\appendix
\section{Critical voltage for junction limiting}

\subsection*{Model and conventions}

A junction with the voltage $V$ between anode and cathode carries the current
\begin{equation}
I(V)=I_s\left(e^{V/a}-1\right),\qquad a=nV_t,\qquad V_t=\frac{k_BT}{q},
\label{eq:diode}
\end{equation}
counted positive from anode to cathode. Here $I_s>0$ is the saturation current, $n>0$ the ideality factor, $T$ the temperature, $k_B$ the Boltzmann constant and $q$ the elementary charge. The parameters $I_s$, $n$ and $T$ are constants, and Eq.~\eqref{eq:diode} is taken as the definition of the device at every voltage. Its differential conductance is
\begin{equation}
g(V)=\frac{dI}{dV}=\frac{I_s}{a}\,e^{V/a}=\frac{I(V)+I_s}{a}.
\label{eq:g}
\end{equation}

The circuit to be solved is a constant source $V_S>0$ that drives the junction in the forward direction through a resistor $R>0$. Kirchhoff's current law at the anode requires that the residual
\begin{equation}
f(V)=I(V)+\frac{V-V_S}{R}
\label{eq:f}
\end{equation}
vanish. The iterates of a numerical solution are written $V_k$, the starting value is $V_0=0$, and one step means one linearization of the circuit followed by one update of the voltage. All statements about convergence refer to arithmetic without rounding.

\subsection*{Problem 1. Operating point and Newton step}

Show that the circuit has a single operating point $V_*$, with $0<V_*<V_S$, and express it in closed form. Then derive the Newton step from a voltage $V$, and show that a step starting in $0\le V\le V_S$ ends below $V_S$.

\paragraph{Solution.}
The derivative $f'=g+1/R$ is positive, so $f$ increases strictly. Since $f(0)=-V_S/R<0$ and $f(V_S)=I(V_S)>0$, there is a single zero, and it lies between $0$ and $V_S$. The current $I_*=I(V_*)=(V_S-V_*)/R$ is smaller than $V_S/R$, so that inversion of Eq.~\eqref{eq:diode} gives
\begin{equation}
V_*<a\ln\left(1+\frac{V_S}{RI_s}\right).
\label{eq:vstarbound}
\end{equation}

Define $\gamma=Rg(V_*)$, the ratio of the junction conductance at the operating point to the conductance of the resistor. By Eq.~\eqref{eq:g}, $RI_*=a\gamma-RI_s$, and hence $V_*=V_S+RI_s-a\gamma$. Inserting this into $\gamma=(RI_s/a)e^{V_*/a}$ yields an equation for $\gamma e^{\gamma}$, whose solution is
\begin{equation}
\gamma=W\!\left(\frac{RI_s}{a}\,e^{(V_S+RI_s)/a}\right),\qquad
V_*=V_S+RI_s-a\gamma .
\label{eq:lambert}
\end{equation}
Here $W$ is the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$.

Newton's method replaces the junction by its tangent at $V$ and solves the resulting linear circuit. The proposed voltage $V_N=V+\Delta$ and the tangent current $I_N$ at that voltage obey
\begin{equation}
I_N=I(V)+g(V)\,\Delta=\frac{V_S-V_N}{R},
\label{eq:linear}
\end{equation}
from which
\begin{equation}
\Delta=-\frac{f(V)}{f'(V)}=\frac{V_S-V-RI(V)}{1+Rg(V)}.
\label{eq:step}
\end{equation}
The step is positive for $V<V_*$ and negative for $V>V_*$. The linearized residual is an increasing function of voltage whose value at $V_S$ is $I(V)+g(V)(V_S-V)$. This value is positive for $0\le V\le V_S$, so the zero of the linearized residual satisfies $V_N<V_S$.

\subsection*{Problem 2. Overshoot and slow descent}

Let every step be accepted as proposed, $V_{k+1}=V_N$; call this the voltage update. Show that the first step overshoots the operating point and that the later iterates descend to it. Find a lower bound on the number of steps needed to come within a tolerance $\delta>0$ of $V_*$.

\paragraph{Solution.}
Measure the error in units of $a$ by $u=(V-V_*)/a$. Subtracting $f(V_*)=0$ from Eq.~\eqref{eq:f} gives $Rf=a\,[u+\gamma(e^u-1)]$, and Eq.~\eqref{eq:g} gives $Rf'=1+\gamma e^u$. Therefore
\begin{equation}
\frac{\Delta}{a}=-\frac{u+\gamma(e^u-1)}{1+\gamma e^u},
\label{eq:stepu}
\end{equation}
and the error after the step, $u_N=u+\Delta/a$, is
\begin{equation}
u_N=\frac{\gamma\left[1+(u-1)e^u\right]}{1+\gamma e^u}.
\label{eq:uN}
\end{equation}
The square bracket vanishes at $u=0$ and has the derivative $ue^u$, so it is positive for every $u\ne0$. A step that starts on either side of $V_*$ thus ends above $V_*$. From then on the steps are negative, and the iterates form a decreasing sequence bounded below by $V_*$. The sequence has a limit, at which the continuous function $\Delta(V)$ must vanish; the limit is therefore $V_*$.

The descent has a bounded speed. For $V_*<V<V_S$ the second term of Eq.~\eqref{eq:f} is negative, so $0<f<I<ag$, while $f'>g$. It follows that
\begin{equation}
0<-\Delta<a\qquad (V_*<V<V_S).
\label{eq:slow}
\end{equation}
The first step, taken from $V_0=0$ where $I=0$ and $g=I_s/a$, ends at
\begin{equation}
V_1=\frac{V_S}{1+RI_s/a}.
\label{eq:first}
\end{equation}
Each of the next $m$ steps lowers the voltage by less than $a$. To reach $V_{1+m}\le V_*+\delta$ one therefore needs
\begin{equation}
m>\frac{V_1-V_*-\delta}{a}.
\label{eq:count}
\end{equation}
At fixed $R$ the voltage $V_1$ is proportional to $V_S$, whereas Eq.~\eqref{eq:vstarbound} bounds $V_*$ by a logarithm of $V_S$. For large $V_S$ the number of steps consequently grows at least linearly with the source voltage.

\subsection*{Problem 3. The current update}

The linear circuit of Eq.~\eqref{eq:linear} supplies a current $I_N$ as well as a voltage $V_N$. Find the voltage $V_L$ at which the junction carries $I_N$; call the choice $V_{k+1}=V_L$ the current update. Show that it does not overshoot when it starts below the operating point.

\paragraph{Solution.}
By Eq.~\eqref{eq:g} the tangent current satisfies $I_N+I_s=(I+I_s)(1+\Delta/a)$, with $I=I(V)$. The junction law gives $I(V_L)+I_s=(I+I_s)\,e^{(V_L-V)/a}$. Equating the two expressions yields
\begin{equation}
V_L=V+a\ln\left(1+\frac{\Delta}{a}\right).
\label{eq:log}
\end{equation}
The logarithm exists for $\Delta>-a$. This condition holds throughout $0\le V<V_S$, because $\Delta\ge0$ up to $V_*$ and Eq.~\eqref{eq:slow} applies above $V_*$.

To locate $V_L$, evaluate the residual there. With $I(V_L)=I_N=(V_S-V_N)/R$,
\begin{equation}
f(V_L)=\frac{V_S-V_N}{R}+\frac{V_L-V_S}{R}=\frac{V_L-V_N}{R}.
\label{eq:resL}
\end{equation}
The inequality $\ln(1+z)<z$, valid for $z>-1$ and $z\ne0$, shows that $V_L<V_N$ whenever $\Delta\ne0$. The residual at $V_L$ is then negative, which means $V_L<V_*$. For a start below the operating point $\Delta$ is positive and the logarithm in Eq.~\eqref{eq:log} is positive too. Together with Problem 2 this gives the ordering
\begin{equation}
V<V_L<V_*<V_N\qquad (V<V_*).
\label{eq:order}
\end{equation}
The two updates, both obtained from one linear solution, enclose the operating point, and the current update approaches it from below.

\subsection*{Problem 4. Which update leaves the smaller error?}

Expand the errors of the two updates about the operating point. Find the operating voltage at which their leading terms have the same magnitude.

\paragraph{Solution.}
Equation~\eqref{eq:stepu} gives $1+\Delta/a=(1+\gamma-u)/(1+\gamma e^u)$. The error $u_L=(V_L-V_*)/a$ of the current update is therefore
\begin{equation}
u_L=u+\ln\frac{1+\gamma-u}{1+\gamma e^u}=\ln\frac{1+\gamma-u}{\gamma+e^{-u}}.
\label{eq:uL}
\end{equation}
In Eq.~\eqref{eq:uN} the square bracket equals $u^2/2+O(u^3)$. In the last form of Eq.~\eqref{eq:uL} the denominator exceeds the numerator by $u^2/2+O(u^3)$, and both tend to $1+\gamma$. Hence
\begin{equation}
u_N=\frac{\gamma\,u^2}{2(1+\gamma)}+O(u^3),\qquad
u_L=-\frac{u^2}{2(1+\gamma)}+O(u^3).
\label{eq:second}
\end{equation}
Both updates converge quadratically, and the ratio $|u_N/u_L|$ tends to $\gamma$ as $u\to0$. Near the solution the voltage update leaves the smaller error if $\gamma<1$, and the current update does so if $\gamma>1$. The leading terms have equal magnitude when $Rg(V_*)=1$, that is, when the operating point lies at
\begin{equation}
V_\times=a\ln\frac{a}{RI_s}.
\label{eq:cross}
\end{equation}
Since $\gamma=e^{(V_*-V_\times)/a}$, for iterates sufficiently close to the solution an operating point below $V_\times$ favours the voltage update, and one above $V_\times$ the current update. The dividing voltage $V_\times$ contains the resistor of the circuit. The next two problems construct a dividing voltage from the shape of the junction characteristic and a fixed choice of scales.

\subsection*{Problem 5. Radius of curvature of the characteristic}

Draw the characteristic in a plane in which a voltage $V_u$ on the horizontal axis and a current $I_u$ on the vertical axis have the same length. Find the radius of curvature as a function of $V$.

\paragraph{Solution.}
A length along the curve combines a voltage with a current, so its definition requires the scale ratio
\begin{equation}
R_0=\frac{V_u}{I_u}.
\label{eq:R0}
\end{equation}
Plotting $V$ in volts against $I$ in amperes, with equal unit lengths, means $R_0=1\,\Omega$. Multiply both plot coordinates $V/V_u$ and $I/I_u$ by $V_u$. This uniform magnification multiplies every radius by the same factor and does not move the point of smallest radius along the curve. The curve now consists of the points $(V,R_0I)$, and lengths are measured in volts. Its slope is
\begin{equation}
s=R_0\,g(V)=\frac{R_0I_s}{a}\,e^{V/a},\qquad \frac{ds}{dV}=\frac{s}{a}.
\label{eq:slope}
\end{equation}

Let $\theta=\arctan s$ be the angle between the tangent and the voltage axis, and let $\ell$ be the arc length. Then
\begin{equation}
\frac{d\theta}{dV}=\frac{s}{a\,(1+s^2)},\qquad \frac{d\ell}{dV}=\sqrt{1+s^2}.
\label{eq:angle}
\end{equation}
The radius of curvature is the arc length per unit turning angle, $\rho=d\ell/d\theta$, which gives
\begin{equation}
\rho=a\,\frac{(1+s^2)^{3/2}}{s}.
\label{eq:rho}
\end{equation}
The constant term $-I_s$ of Eq.~\eqref{eq:diode} shifts the curve vertically and drops out of the slope. Equation~\eqref{eq:rho} therefore holds for the pure exponential $I=I_se^{V/a}$ as well.

\subsection*{Problem 6. The critical voltage}

Define the critical voltage $V_{\mathrm{crit}}$ as the voltage at which $\rho$ is smallest. Find it, together with the radius, conductance and current at that point. Determine how it depends on $I_s$ and $R_0$, and relate it to $V_\times$.

\paragraph{Solution.}
As $V$ runs over the real axis, $s$ increases strictly and takes every positive value, so the minimum can be sought in $s$. Differentiating Eq.~\eqref{eq:rho} gives
\begin{equation}
\frac{d\rho}{ds}=a\,\frac{3s^2(1+s^2)^{1/2}-(1+s^2)^{3/2}}{s^2}
=a\,\frac{\sqrt{1+s^2}\,(2s^2-1)}{s^2}.
\label{eq:drho}
\end{equation}
The derivative is negative for $s<1/\sqrt2$ and positive for $s>1/\sqrt2$. The radius thus has a single minimum, which is global, at $s=1/\sqrt2$. Solving Eq.~\eqref{eq:slope} for the voltage at this slope and restoring $a=nV_t$ gives
\begin{equation}
V_{\mathrm{crit}}=nV_t\ln\frac{nV_t}{\sqrt2\,R_0I_s}.
\label{eq:vcrit}
\end{equation}
The argument of the logarithm is a ratio of two voltages. For $R_0=1\,\Omega$ the result becomes the relation between numerical values
\begin{equation}
V_{\mathrm{crit}}=nV_t\ln\frac{nV_t}{\sqrt2\,I_s}
\qquad\text{(voltages in volts, $I_s$ in amperes)}.
\label{eq:vcritnum}
\end{equation}

Inserting $s=1/\sqrt2$ into Eqs.~\eqref{eq:rho}, \eqref{eq:slope} and \eqref{eq:g} gives
\begin{equation}
\rho_{\min}=\frac{3\sqrt3}{2}\,a,\qquad
g_{\mathrm{crit}}=\frac{1}{\sqrt2\,R_0},\qquad
I_{\mathrm{crit}}+I_s=\frac{a}{\sqrt2\,R_0}.
\label{eq:atcrit}
\end{equation}
None of the three right-hand sides contains $I_s$: multiplying $I_s$ by a constant translates the pure exponential along the voltage axis without changing its shape. By Eq.~\eqref{eq:vcrit}, a change from $(R_0,I_s)$ to $(R_0',I_s')$ at fixed $a$ moves the critical voltage by
\begin{equation}
V_{\mathrm{crit}}'-V_{\mathrm{crit}}=-a\ln\frac{R_0'I_s'}{R_0I_s}.
\label{eq:shift}
\end{equation}
The critical voltage is therefore a property of the junction and of the chosen scales together. It lies in the forward region, $V_{\mathrm{crit}}>0$, when $\sqrt2\,R_0I_s<a$.

Subtracting Eq.~\eqref{eq:cross} from Eq.~\eqref{eq:vcrit} yields
\begin{equation}
V_{\mathrm{crit}}-V_\times=a\ln\frac{R}{\sqrt2\,R_0}.
\label{eq:link}
\end{equation}
For a circuit with $R=\sqrt2\,R_0$, the point of smallest radius is the operating point at which the two updates of Problem 4 have leading errors of equal magnitude.

\subsection*{Problem 7. Limiting above the critical voltage}

Define junction limiting by the rule
\begin{equation}
V_{k+1}=
\begin{cases}
V_k+a\ln(1+\Delta/a), & V_N>V_{\mathrm{crit}}\ \text{and}\ \Delta>2a,\\
V_N, & \text{otherwise},
\end{cases}
\label{eq:rule}
\end{equation}
where $\Delta$ and $V_N=V_k+\Delta$ are evaluated at $V_k$, and the margin $2a$ is a convention of the rule. A step of the first kind is called limited. For the circuit of Eq.~\eqref{eq:f} and the start $V_0=0$, prove convergence and bound the voltages and currents that occur. For $V_*\ge V_{\mathrm{crit}}-2a$, bound the number of steps from above.

\paragraph{Solution.}
A limited step has $\Delta>0$ and so starts below $V_*$. By Eq.~\eqref{eq:order} it also ends below $V_*$, and since $\Delta>2a$ it raises the voltage by more than $a\ln3$. The iteration starts at zero, so the number $p$ of limited steps with which it opens, possibly none, satisfies
\begin{equation}
p<\frac{V_*}{a\ln3}<\frac{\ln\left[1+V_S/(RI_s)\right]}{\ln3},
\label{eq:p}
\end{equation}
where Eq.~\eqref{eq:vstarbound} supplies the second inequality.

The next step is a voltage update from $V_p<V_*$, and by Problem 2 it ends above $V_*$. Because it is not limited, at least one of the two conditions in Eq.~\eqref{eq:rule} fails. Either $V_{p+1}\le V_{\mathrm{crit}}$, or $\Delta\le2a$ and hence $V_{p+1}<V_*+2a$. All later steps are negative, so none of them is limited, and by Problem 2 the iterates descend to $V_*$. The largest iterate is $V_{p+1}$, and for every $k$
\begin{equation}
V_k\le\max\left(V_{\mathrm{crit}},\,V_*+2a\right).
\label{eq:vbound}
\end{equation}
With Eqs.~\eqref{eq:diode} and \eqref{eq:atcrit} this becomes a bound on the junction current,
\begin{equation}
I(V_k)+I_s\le\max\left(\frac{a}{\sqrt2\,R_0},\;e^2\,(I_*+I_s)\right).
\label{eq:ibound}
\end{equation}
An overshoot that the threshold lets pass thus produces a current below $a/(\sqrt2R_0)$, whatever the saturation current. If $V_S\le V_{\mathrm{crit}}$, no step is limited, because every proposal lies below $V_S$ by Problem 1.

To count the descending steps, drop the $1$ in the denominator of Eq.~\eqref{eq:uN}. For $u>0$ this gives
\begin{equation}
u_N<M(u),\qquad M(u)=u-1+e^{-u}.
\label{eq:M}
\end{equation}
The function $M$ contains no circuit parameter, and it increases for $u>0$ because $M'=1-e^{-u}$. Moreover $0<M(u)<u$ for $u>0$, so its iterates decrease to its fixed point, zero. If $V_*\ge V_{\mathrm{crit}}-2a$, Eq.~\eqref{eq:vbound} shows that the descent starts from $u\le2$. After $j\ge1$ descending steps, therefore,
\begin{equation}
0<V_{p+1+j}-V_*<a\,M^{(j)}(2),
\label{eq:descent}
\end{equation}
where $M^{(j)}$ denotes $M$ applied $j$ times. For $j=1$ to $5$ the values of $M^{(j)}(2)$ are $1.14$, $0.457$, $0.0901$, $0.00394$ and $7.73 \times 10^{-6}$. The number of descending steps needed for a given $\delta/a$ is thus bounded independently of $V_S$ and $R$. With Eq.~\eqref{eq:p}, the total number of steps at fixed $R$ grows at most logarithmically with $V_S$, whereas without limiting it grows at least linearly.

\subsection*{Problem 8. Critical voltage of a silicon Schottky diode}

A silicon Schottky diode with $I_s=10^{-7}\,\mathrm{A}$ at $T=300\,\mathrm{K}$ is modelled by Eq.~\eqref{eq:diode} with an assumed ideality factor $n=1.05$. The results of this problem and the next belong to that model. Find the critical voltage for the volt--ampere scales, $R_0=1\,\Omega$, and the radius, conductance and current there. Find also the critical voltage when the current is plotted in milliamperes.

\paragraph{Solution.}
The thermal voltage is $V_t=25.85\,\mathrm{mV}$, so $a=nV_t=27.14\,\mathrm{mV}$. The argument of the logarithm in Eq.~\eqref{eq:vcrit} is
\begin{equation}
\frac{a}{\sqrt2\,R_0I_s}=1.919 \times 10^{5},
\end{equation}
and its natural logarithm is $12.16$. The critical voltage is
\begin{equation}
V_{\mathrm{crit}}=0.3302\,\mathrm{V}.
\label{eq:value}
\end{equation}
Equation~\eqref{eq:atcrit} gives $\rho_{\min}=70.5\,\mathrm{mV}$, $g_{\mathrm{crit}}=0.707\,\mathrm{S}$ and $I_{\mathrm{crit}}=19.2\,\mathrm{mA}$. At the voltages $V_{\mathrm{crit}}-a$ and $V_{\mathrm{crit}}+a$ the slopes are $1/(e\sqrt2)$ and $e/\sqrt2$, and Eq.~\eqref{eq:rho} gives the larger radii $115\,\mathrm{mV}$ and $144\,\mathrm{mV}$, respectively.

Plotting milliamperes against volts corresponds to $R_0'=1000\,\Omega$. By Eq.~\eqref{eq:shift} the point of smallest radius then lies lower by $188\,\mathrm{mV}$, at $0.143\,\mathrm{V}$. By the same equation, each factor of ten in $I_s$ at fixed $a$ and $R_0$ lowers the critical voltage by $a\ln10=62.5\,\mathrm{mV}$.

Compared with the ampere scale, $R_0=1\,\Omega$, the milliampere scale, $R_0'=1000\,\Omega$, gives the same curve $\rho(V)$ moved to lower voltages by $188\,\mathrm{mV}$. The figure shows both from Eq.~\eqref{eq:rho} on a logarithmic axis, for the same diode with $I_s=10^{-7}\,\mathrm{A}$ and $a=27.14\,\mathrm{mV}$. Each has a single minimum of the same value, $\rho_{\min}=0.0705\,\mathrm{V}$, but the choice of scales decides whether it lies at $V_{\mathrm{crit}}=0.330\,\mathrm{V}$ or at $V_{\mathrm{crit}}'=0.143\,\mathrm{V}$.

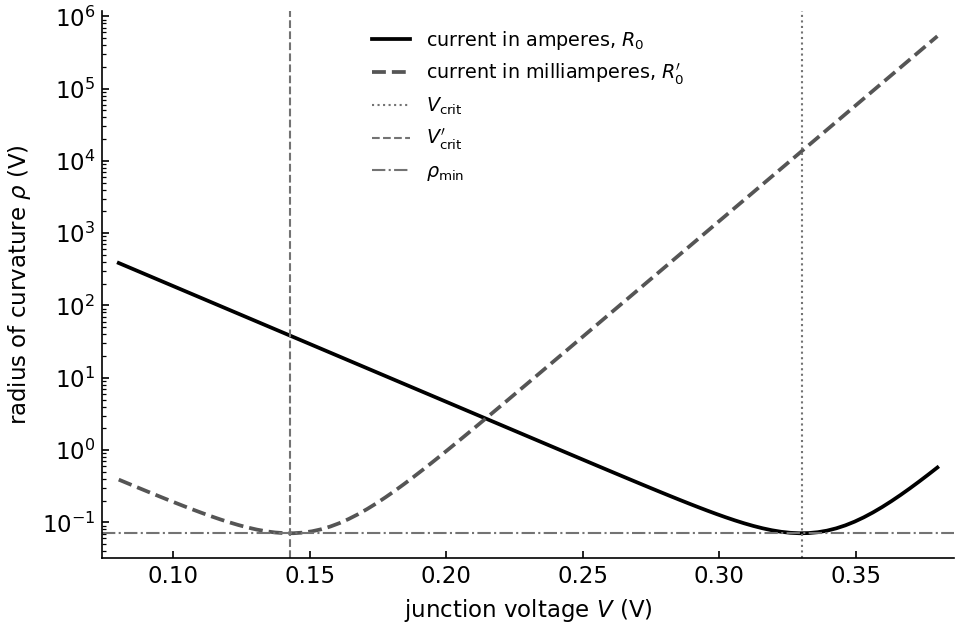

\subsection*{Problem 9. Solving the Schottky diode circuit}

The diode of Problem 8 is driven by $V_S=5\,\mathrm{V}$ through $R=100\,\Omega$. Find its operating point. Starting from $V_0=0$, compare the numbers of steps needed to come within $\delta=10^{-6}\,\mathrm{V}$ of it without limiting and with the rule of Eq.~\eqref{eq:rule}, using the critical voltage of Eq.~\eqref{eq:value}.

\paragraph{Solution.}
Equation~\eqref{eq:lambert} gives $\gamma=171.2$ and
\begin{equation}
V_*=0.35421\,\mathrm{V},\qquad I_*=46.46\,\mathrm{mA}.
\end{equation}
The operating point lies above the critical voltage, so the step count of Problem 7 applies.

Without limiting, the first step ends at $V_1=4.998\,\mathrm{V}$ by Eq.~\eqref{eq:first}. At this voltage Eq.~\eqref{eq:diode} returns the current $9.3 \times 10^{72}\,\mathrm{A}$. The right-hand side of Eq.~\eqref{eq:count} equals $171.08$, so at least $172$ further steps are needed, or at least $173$ in all.

With limiting, Eq.~\eqref{eq:p} allows at most $11$ limited steps. One step then crosses the operating point, and five descending steps suffice, because $aM^{(5)}(2)=2.1 \times 10^{-7}\,\mathrm{V}$ is smaller than $\delta$. At most $17$ steps are therefore needed. Carrying out the iteration with Eqs.~\eqref{eq:step} and \eqref{eq:rule} gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $V_k$ (V) & $V_k-V_*$ (V) & $V_N$ (V) & $\Delta/a$ & limited\\
\hline
0 & $0$ & $-0.354$ & $4.99816$ & $184$ & yes\\
1 & $0.14172$ & $-0.212$ & $4.68809$ & $167$ & yes\\
2 & $0.28089$ & $-0.0733$ & $0.63372$ & $13.0$ & yes\\
3 & $0.35252$ & $-0.00168$ & $0.35426$ & $0.0640$ & no\\
4 & $0.35426$ & $5.30 \times 10^{-5}$ & $0.35421$ & $-0.00195$ & no\\
5 & $0.35421$ & $5.15 \times 10^{-8}$ & & & \\
\hline
\end{tabular}
\end{center}

The first three proposals exceed $V_{\mathrm{crit}}$ and have $\Delta>2a$. They are replaced by current updates, which stay below $V_*$, so $p=3$. The fourth proposal also exceeds $V_{\mathrm{crit}}$, but its step is smaller than $2a$ and it is accepted. It produces the largest iterate, $V_4$, which lies above $V_*$ and below the bound $V_*+2a=0.4085\,\mathrm{V}$ of Eq.~\eqref{eq:vbound}. The largest junction current evaluated during the iteration is $I(V_4)=46.55\,\mathrm{mA}$.

The error of $V_4$ still exceeds $\delta$, and that of $V_5$ is smaller than $\delta$. Limiting above $V_{\mathrm{crit}}=0.330\,\mathrm{V}$ thus brings the model Schottky diode to its operating point, within the stated tolerance, in five steps, where the iteration without limiting needs at least $173$.